# Low-frequency thermal noise of a structurally damped spring

**Student:** A viscous damper gives a suspended mass a white displacement noise far below resonance. If I swap the damper for a loss inside the spring, why should the shape of the noise change? The temperature is the same.

**Lecturer:** The temperature fixes the ratio of noise to dissipation, and the two dampers dissipate differently at low frequency. Take a displacement of amplitude $X$ at angular frequency $\omega$. A damper with coefficient $c$ takes the energy $\pi c\,\omega X^2$ per cycle, which vanishes as $\omega\to 0$. A spring with complex stiffness $k(1+i\phi)$ has a force component $k\phi X$ that leads the displacement by a quarter period, so it takes $\pi k\phi X^2$ per cycle. With constant $\phi$, that loss does not depend on frequency.

**Student:** "Leads" depends on a sign convention.

**Lecturer:** Here are the conventions. Oscillating quantities carry the factor $e^{+i\omega t}$, with $\omega=2\pi f>0$ and $\phi>0$. The spectral density $S_x(f)$ is one-sided, so $\int_0^\infty S_x\,df=\langle x^2\rangle$. The displacement $x$ is measured from its equilibrium mean.

## From dissipation to noise

**Student:** For a damper I would write a random force of density $4k_BTc$. There is no damper here, so I won't accept that formula on trust.

**Lecturer:** Then we derive the noise from the response alone. The premises are:

1. The mass, the spring and its internal degrees of freedom form a classical system in equilibrium at temperature $T$.
2. An external force $F$ adds $-Fx$ to the Hamiltonian $H_0$, and the response is linear in $F$.
3. The correlation function $C(t)=\langle x(t)x(0)\rangle$ decays to zero fast enough for its integral to exist.

Hold a small constant force $F$ for all times before $t=0$, then release it. At the release the phase-space distribution is proportional to $e^{-(H_0-Fx)/k_BT}$. Afterwards the system moves under $H_0$, so the mean displacement is

$$\langle x(t)\rangle_F=\frac{\langle x(t)\,e^{Fx(0)/k_BT}\rangle}{\langle e^{Fx(0)/k_BT}\rangle}=\frac{F}{k_BT}\,C(t)+O(F^2).$$

The averages on the right are taken without the force, and $\langle x\rangle=0$ removes the term of order zero.

**Student:** That is statistics. Where does the mechanical response come in?

**Lecturer:** Let $\chi(t)$ be the displacement at time $t$ after a unit impulse. Superposing the impulses of the held force gives

$$\langle x(t)\rangle_F=\int_{-\infty}^{0}\chi(t-t')F\,dt'=F\int_t^\infty\chi(s)\,ds .$$

Equate the two expressions and differentiate:

$$\chi(t)=-\frac{1}{k_BT}\frac{dC}{dt},\qquad t>0.$$

**Student:** And the spectrum?

**Lecturer:** By the Wiener–Khinchin theorem, the one-sided density is $4\int_0^\infty C(t)\cos\omega t\,dt$. Integrate by parts. The boundary term $C(t)\sin(\omega t)/\omega$ vanishes at both ends, which leaves

$$S_x(f)=-\frac{4}{\omega}\int_0^\infty\frac{dC}{dt}\sin\omega t\,dt=\frac{4k_BT}{\omega}\int_0^\infty\chi(t)\sin\omega t\,dt .$$

With $\hat\chi(\omega)=\int_0^\infty\chi(t)e^{-i\omega t}dt$, this is

$$S_x(f)=-\frac{4k_BT}{\omega}\,\mathrm{Im}\,\hat\chi(\omega).$$

This is the classical fluctuation–dissipation theorem. No damper was assumed.

## Can the loss angle be constant?

**Student:** Now you insert $k(1+i\phi)$ and finish. But if the noise goes as $1/f$ all the way down, its integral diverges at zero frequency. A mass on a spring cannot have infinite variance.

**Lecturer:** Correct, so the constant loss angle cannot extend down to zero frequency. We build a spring that has a constant loss angle in a finite frequency band and a finite variance.

Put a spring of stiffness $k_r>0$ in parallel with many relaxing elements, each a spring $\kappa$ in series with a damper $\kappa\tau$. In series the compliances add, so one element has the dynamic stiffness

$$\left(\frac1\kappa+\frac{1}{i\omega\kappa\tau}\right)^{-1}=\kappa\,\frac{i\omega\tau}{1+i\omega\tau}.$$

Spread the elements evenly over $\ln\tau$ between $\tau_1$ and $\tau_2$, with stiffness $\Delta$ per unit of $\ln\tau$. The total is

$$K(\omega)=k_r+\Delta\int_{\tau_1}^{\tau_2}\frac{i\omega\tau}{1+i\omega\tau}\,\frac{d\tau}{\tau}.$$

Separate the real and imaginary parts of the integrand and integrate:

$$\mathrm{Re}\,K=k_r+\frac{\Delta}{2}\ln\frac{1+\omega^2\tau_2^2}{1+\omega^2\tau_1^2},\qquad \mathrm{Im}\,K=\Delta\left[\arctan\omega\tau_2-\arctan\omega\tau_1\right].$$

In the band $1/\tau_2\ll\omega\ll1/\tau_1$ the first arctangent tends to $\pi/2$ and the second to zero. Hence $\mathrm{Im}\,K\to\pi\Delta/2$, a constant.

**Student:** But the real part isn't constant. It becomes $k_r+\Delta\ln\omega\tau_2$.

**Lecturer:** It drifts, and we can bound the effect. Let the resonance $\omega_0$ lie in the band, with $m\omega_0^2=\mathrm{Re}\,K(\omega_0)$. Define $k=\mathrm{Re}\,K(\omega_0)$ and $\phi=\pi\Delta/(2k)$. Then in the band

$$K(\omega)=k\left[1+\frac{2\phi}{\pi}\ln\frac{\omega}{\omega_0}+i\phi\right].$$

The drift enters the response next to $k-m\omega^2=k(1-r^2)$, where $r=\omega/\omega_0$. Relative to that term its size is

$$\frac{2\phi}{\pi}\,\frac{|\ln r|}{|1-r^2|},$$

which tends to $\phi/\pi$ as $r\to1$ and to $(2\phi/\pi)|\ln r|$ for small $r$. We therefore take $\phi\ll1$ and $\phi|\ln r|\ll1$, and drop the drift. What remains is $K=k(1+i\phi)$.

**Student:** So the variance is finite after all?

**Lecturer:** Yes. Below the band, for $\omega\tau_2\ll1$, the loss becomes $\mathrm{Im}\,K\to\Delta\,\omega(\tau_2-\tau_1)$. With $\omega\ll\omega_0$ as well, the theorem gives

$$S_x\to\frac{4k_BT\,\Delta(\tau_2-\tau_1)}{k_r^2},$$

a plateau at the bottom of the spectrum. The total follows from the release argument at $t=0$: a static force gives the displacement $F/k_r$, which equals $F\,C(0)/k_BT$. So $\langle x^2\rangle=k_BT/k_r$, as equipartition requires.

## The spectrum and its low-frequency limit

**Student:** Then insert the stiffness.

**Lecturer:** For a mass $m$ the equation of motion is $[-m\omega^2+k(1+i\phi)]\,x=F$, hence

$$\hat\chi(\omega)=\frac{1}{k-m\omega^2+ik\phi},\qquad -\mathrm{Im}\,\hat\chi=\frac{k\phi}{(k-m\omega^2)^2+k^2\phi^2}.$$

The theorem gives

$$S_x(f)=\frac{4k_BT\,k\phi}{\omega\left[(k-m\omega^2)^2+k^2\phi^2\right]}.$$

**Student:** Far below resonance I drop $m\omega^2$. That leaves $k^2(1+\phi^2)$ in the bracket, not $k^2$.

**Lecturer:** The algebra of a constant complex stiffness does give

$$S_x(f)\to\frac{4k_BT\phi}{k\,\omega\,(1+\phi^2)} .$$

We have already dropped terms of order $\phi|\ln r|$, and for small $r$ the term $\phi^2$ is smaller than those. Consistency asks us to drop it too:

$$\boxed{S_x(f)\simeq\frac{4k_BT\,\phi}{k\,\omega}=\frac{2k_BT\,\phi}{\pi k f}},\qquad \frac1{\tau_2}\ll\omega\ll\omega_0,\quad \phi\ll1,\quad \phi\left|\ln\frac{\omega}{\omega_0}\right|\ll1 .$$

**Student:** How do I compare this fairly with a viscous damper? I could choose $c$ to make either one look better.

**Lecturer:** Choose $c$ so that both lose the same energy per cycle at resonance: $c\,\omega_0=k\phi$. For the damper, $\hat\chi=1/(k-m\omega^2+ic\omega)$, and the same theorem gives

$$S_x^{\rm visc}(f)=\frac{4k_BT\,c}{(k-m\omega^2)^2+c^2\omega^2}\;\to\;\frac{4k_BT\,c}{k^2}=\frac{4k_BT\,\phi}{k\,\omega_0}\qquad(\omega\ll\omega_0).$$

That is the white plateau. At $\omega_0$ the two spectra have the same height, $4k_BT/(k\phi\,\omega_0)$. Far below resonance their ratio is

$$\frac{S_x}{S_x^{\rm visc}}\to\frac{\omega_0}{\omega}.$$

**Student:** So a measured quality factor at resonance doesn't tell me the noise at low frequency?

**Lecturer:** It does not by itself. These two systems share the peak height and differ by $\omega_0/\omega$ below it. You also need the frequency dependence of the loss.

**Student:** Could I reduce the noise by measuring in a narrower band at a lower frequency?

**Lecturer:** Integrate the limit over one octave:

$$\int_f^{2f}\frac{2k_BT\phi}{\pi k f'}\,df'=\frac{2\phi\ln2}{\pi}\,\frac{k_BT}{k}.$$

The starting frequency has cancelled. Each octave in the $1/f$ range carries the same variance, so shifting a band of fixed relative width downwards brings no reduction.

## A silicon suspension

**Student:** Give me numbers for a single-crystal silicon suspension at 120 K. And please don't just invent the stiffness.

**Lecturer:** We compute it from elastic constants and a model geometry. Four equal beams along [100] hold a rigid mass, and their own mass is left out of the model. Each beam is clamped at the frame and guided without rotation at the mass. The assumed dimensions are length $L=$ 500 µm, width $b=$ 20 µm and thickness $h=$ 5 µm along the deflection. The assumed mass is 5 × 10⁻⁸ kg.

In Euler–Bernoulli bending the stress is uniaxial along the beam. For a cubic crystal strained along [100], with free sides,

$$\sigma=C_{11}\varepsilon+2C_{12}\varepsilon_\perp,\qquad 0=C_{12}\varepsilon+(C_{11}+C_{12})\varepsilon_\perp .$$

Eliminating $\varepsilon_\perp$ gives Young's modulus

$$E=\frac{\sigma}{\varepsilon}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

The compiled values (Oses 2018) are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa. They are listed without a temperature, and the model adopts them at 120 K. They give $E=$ 130 GPa.

**Student:** And from $E$ to the spring constant?

**Lecturer:** With $s$ the position along the beam divided by $L$, the shape for an end deflection $\delta$ is $\delta(3s^2-2s^3)$. It has zero fourth derivative and zero slope at both ends. Its bending energy is

$$\frac{EI}{2L^3}\,\delta^2\int_0^1(6-12s)^2ds=\frac12\,\frac{12EI}{L^3}\,\delta^2,\qquad I=\frac{bh^3}{12}.$$

One beam therefore has stiffness $Ebh^3/L^3$, and four in parallel have

$$k=\frac{4Ebh^3}{L^3}.$$

This is 10.4 N/m, and the resonance lies at $f_0=\sqrt{k/m}/2\pi=$ 2300 Hz.

**Student:** Suppose Young's modulus has a loss angle. How does it enter the spring constant?

**Lecturer:** Here $k$ is proportional to $E$, so replacing $E$ by $E(1+i\phi)$ replaces $k$ by $k(1+i\phi)$. The assumed loss angle is $\phi=$ 10⁻⁵, constant over a band that extends well below 1 Hz and well above $f_0$. The dropped drift at 1 Hz has the relative size $(2\phi/\pi)\ln(f_0/f)=$ 4.9 × 10⁻⁵.

At $f=$ 1 Hz the boxed result gives

$$S_x=\frac{2k_BT\phi}{\pi k f},$$

which is 1.01 × 10⁻²⁷ m²/Hz, or an amplitude density $\sqrt{S_x}$ of 3.18 × 10⁻¹⁴ m/√Hz. The viscous damper with the same loss at resonance would give 6.65 × 10⁻¹⁶ m/√Hz. The amplitude ratio is $\sqrt{f_0/f}=$ 47.9. These are results of the model suspension with its assumed loss angle: at 1 Hz, the structural loss sets the higher thermal limit for detecting a displacement.

The amplitude density $\sqrt{S_x}$ is plotted against frequency up to just below the resonance, from the full spectra of the model suspension at 120 K with $\phi=$ 10⁻⁵ and equal loss per cycle at $f_0$. At low frequency the structural curve falls as $1/\sqrt f$ while the viscous one stays flat. The two draw together as they rise towards the resonance.

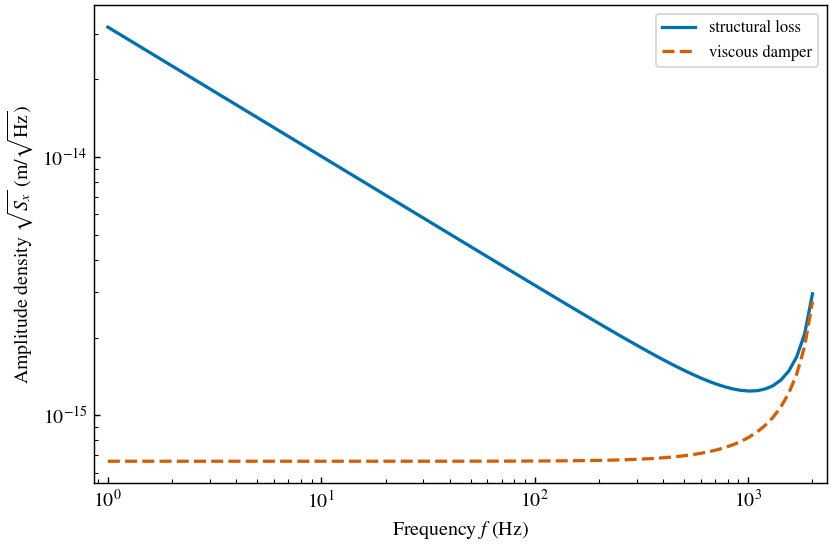

